# Why the error vanishes at one channel length

In a model double-gate transistor below threshold, a drain voltage disturbs the potential at mid-channel. A shortcut assumes a parabolic potential across the 8 nm film and enforces Poisson's equation only at mid-plane. Its disturbance decays over $\lambda_c = 4.47$ nm. How long is the decay length $\lambda$ of the slowest true mode?

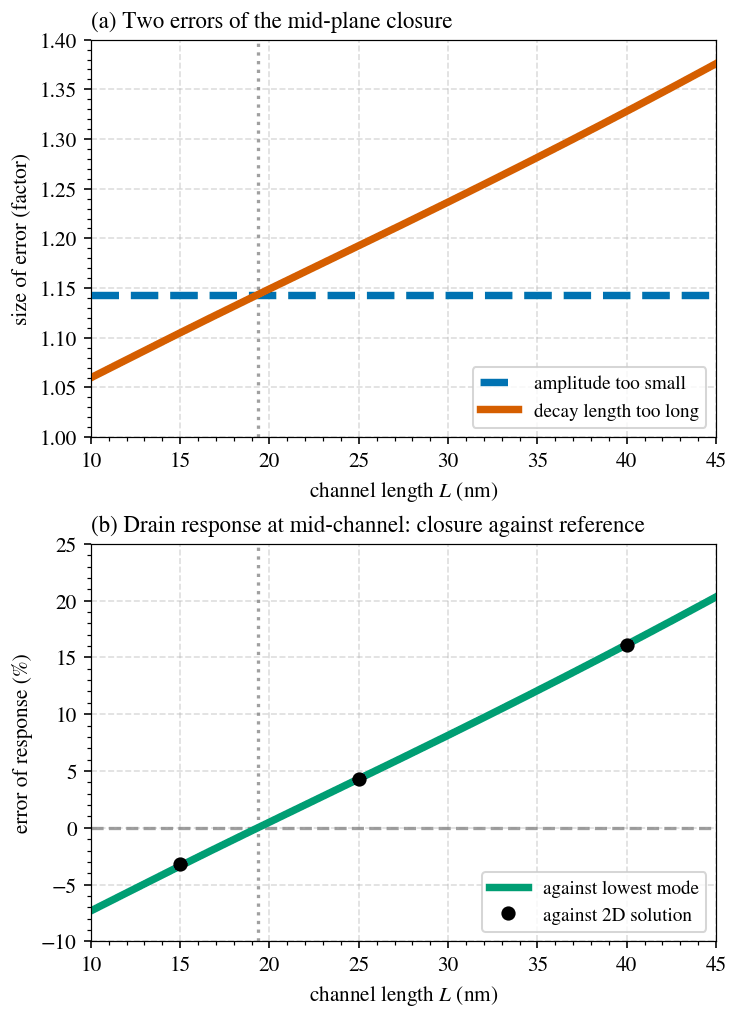

## The length from the orange curve

Mid-channel lies $L/2$ from the drain, so for $L \gg \lambda$ the orange factor grows as $\exp[\tfrac{L}{2}(1/\lambda - 1/\lambda_c)]$. Read it at 25 and 45 nm: $1.19$ and $1.375$, each $\pm 0.005$. Then

$$\frac{1}{\lambda}-\frac{1}{\lambda_c}=\frac{\ln(1.375/1.19)}{10\ \text{nm}}=0.0145\pm0.0008\ \text{nm}^{-1},$$

which gives $\lambda = 4.20 \pm 0.02$ nm. The shortcut's length is about 6 % too long.

## What cancels

That 6 % is the same for every channel, including the one at the dotted line, where the green curve passes through zero. Too long a decay length raises the response, by a factor that grows with $L$. Too small an amplitude lowers it, by the fixed blue factor. Where the two factors are equal, the response comes out right with the wrong decay length.